\section*{Elastic energy of a fivefold-twinned silver nanowire}

\subsection*{Problem}

A silver conductor has the form of a long, solid circular cylinder of radius $R=$ 25~nm with a stress-free side surface. Its cross-section consists of five twin sectors that meet on the axis. Each sector is bounded by two $\{111\}$ planes at the angle $\arccos(1/3)$, so five unstrained sectors leave the gap
\begin{equation}
\omega = 2\pi-5\arccos(1/3) = 0.1284\ \text{rad},
\end{equation}
or 7.36 degrees. Closing this gap elastically creates a wedge disclination: a line defect whose strength is an angle. Here $\omega>0$ means a closed gap, and tensile stress is positive.

The room-temperature elastic constants of silver, as listed by Blaschke, are $C_{11}=$ 123.99~GPa, $C_{12}=$ 93.67~GPa and $C_{44}=$ 46.12~GPa. Model the wire as a linear elastic, isotropic solid with the Voigt averages of these constants.

\begin{enumerate}
\item Find the radial and hoop stresses.
\item Find the elastic energy per unit length, $W/L$.
\item In an extended body with the same moduli, disclinations $+\omega$ and $-\omega$ lie parallel at an assumed separation $l=$ 2~nm. Find the equivalent dislocation and compare the stresses on the line through both defects, at $x=$ 10~nm from their midpoint.
\end{enumerate}

\subsection*{Solution}

\paragraph{Moduli.} The Voigt averages of the Lam\'e constants are
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5}.
\end{equation}
They give $\mu=$ 33.7~GPa and $\nu=\lambda/[2(\lambda+\mu)]=$ 0.353.

\paragraph{1. Stresses.} Take zero axial strain. To first order in $\omega$, stretching the sectors over the full circle gives $u_\theta=\omega r\theta/(2\pi)$, together with a radial displacement $u(r)$. The strains are
\begin{equation}
\varepsilon_{rr}=u',\qquad
\varepsilon_{\theta\theta}=\frac{u}{r}+\frac{\omega}{2\pi},\qquad
\varepsilon_{r\theta}=0.
\end{equation}
Insert Hooke's law, $\sigma_{rr}=(\lambda+2\mu)\varepsilon_{rr}+\lambda\varepsilon_{\theta\theta}$ and $\sigma_{\theta\theta}=\lambda\varepsilon_{rr}+(\lambda+2\mu)\varepsilon_{\theta\theta}$, into the force balance $\sigma_{rr}'+(\sigma_{rr}-\sigma_{\theta\theta})/r=0$:
\begin{equation}
u''+\frac{u'}{r}-\frac{u}{r^2}
=\frac{1-2\nu}{1-\nu}\,\frac{\omega}{2\pi r}.
\end{equation}
A finite displacement on the axis excludes the solution proportional to $1/r$. The condition $\sigma_{rr}(R)=0$ fixes the remaining constant:
\begin{equation}
u=\frac{\omega r}{4\pi}\left[\frac{1-2\nu}{1-\nu}\ln\frac{r}{R}-1\right].
\end{equation}
Hooke's law then yields
\begin{equation}
\sigma_{rr}=D\omega\ln\frac{r}{R},\qquad
\sigma_{\theta\theta}=D\omega\left(\ln\frac{r}{R}+1\right),\qquad
D=\frac{\mu}{2\pi(1-\nu)}.
\end{equation}

The axial stress is $\sigma_{zz}=\nu(\sigma_{rr}+\sigma_{\theta\theta})$. Its integral over the cross-section is zero, so the state needs no net axial force.

For the wire, $D=$ 8.30~GPa. The hoop stress at the surface is $D\omega=$ 1.07~GPa, in tension. It changes sign at $r=R/e=$ 9.20~nm and is compressive closer to the axis.

The hoop stress changes sign at $r=R/e$, whereas the radial stress is compressive throughout the interior and vanishes only at the surface. Both are plotted against $r/R$ for $\mu=$ 33.7~GPa, $\nu=$ 0.353 and $\omega=$ 0.1284~rad. The curves stay a constant $D\omega$ apart and fall ever more steeply towards the axis, where the logarithm diverges.

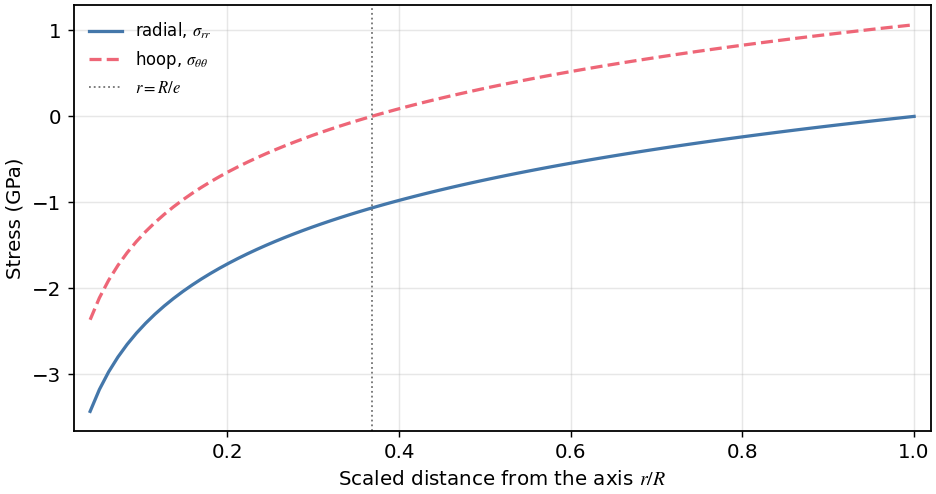

\paragraph{2. Energy.} Closing the gap moves its faces together by $\omega r$ at radius $r$. In a linear solid the stored energy is half the product of final traction and relative displacement, summed over the cut:
\begin{equation}
\frac{W}{L}=\frac12\int_0^R\sigma_{\theta\theta}\,\omega r\,dr
=\frac{D\omega^2R^2}{8}
=\frac{\mu\omega^2R^2}{16\pi(1-\nu)}.
\end{equation}
With $1\ \text{GPa nm}^2=$ 6.242~eV/nm, the numbers give
\begin{equation}
\frac{W}{L}=\frac{(8.303\ \text{GPa})(0.1284)^2(25\ \text{nm})^2}{8}
=66.7\ \text{eV/nm}.
\end{equation}
Doubling $R$ multiplies $W/L$ by four. The energy per volume, $W/(\pi R^2L)=$ 5.45~J/cm$^3$, does not depend on $R$.

\paragraph{3. Disclination dipole.} Put $+\omega$ at $x=-l/2$ and $-\omega$ at $x=+l/2$, with both cuts along the positive $x$ direction. Define the displacement jump as the value after one counterclockwise turn minus the value before it. A disclination at $\mathbf p$ has the jump $\omega\,\hat{\mathbf z}\times(\mathbf r-\mathbf p)$. Beyond both defects the jumps add to
\begin{equation}
\mathbf b=\omega\,\hat{\mathbf z}\times
\left[\left(x+\frac l2\right)-\left(x-\frac l2\right)\right]\hat{\mathbf x}
=\omega l\,\hat{\mathbf y}.
\end{equation}
This constant jump is a Burgers vector. It is normal to the arm and to the defect line, so it belongs to an edge dislocation.

The stresses follow from an Airy function $\chi$, with $\sigma_{xx}=\partial_y^2\chi$, $\sigma_{yy}=\partial_x^2\chi$ and $\sigma_{xy}=-\partial_x\partial_y\chi$. For one disclination, $\chi_0=\tfrac12D\omega r^2[\ln(r/R)-\tfrac12]$ reproduces the stresses of part 1. For $r\gg l$ the difference of the two shifted functions becomes
\begin{equation}
\chi\simeq l\,\frac{\partial\chi_0}{\partial x}
=D\,\omega l\,x\ln\frac{r}{R},
\end{equation}
which is the Airy function of an edge dislocation with $\mathbf b=\omega l\,\hat{\mathbf y}$. In the extended body $R$ is a reference length that drops out of the stresses.

On the line through both defects, for $x>l/2$,
\begin{equation}
\sigma_{yy}^{\text{dipole}}=D\omega\ln\frac{x+l/2}{x-l/2},\qquad
\sigma_{yy}^{\text{disl.}}=\frac{Db}{x}.
\end{equation}
Here $b=\omega l=$ 0.257~nm. At $x=$ 10~nm the dipole gives 213.9~MPa and the dislocation 213.2~MPa, a difference of 0.34\%.

\paragraph{Answer.} In the isotropic model the wire stores 66.7~eV/nm, and the dipole acts at long range as an edge dislocation with $b=$ 0.257~nm normal to its arm.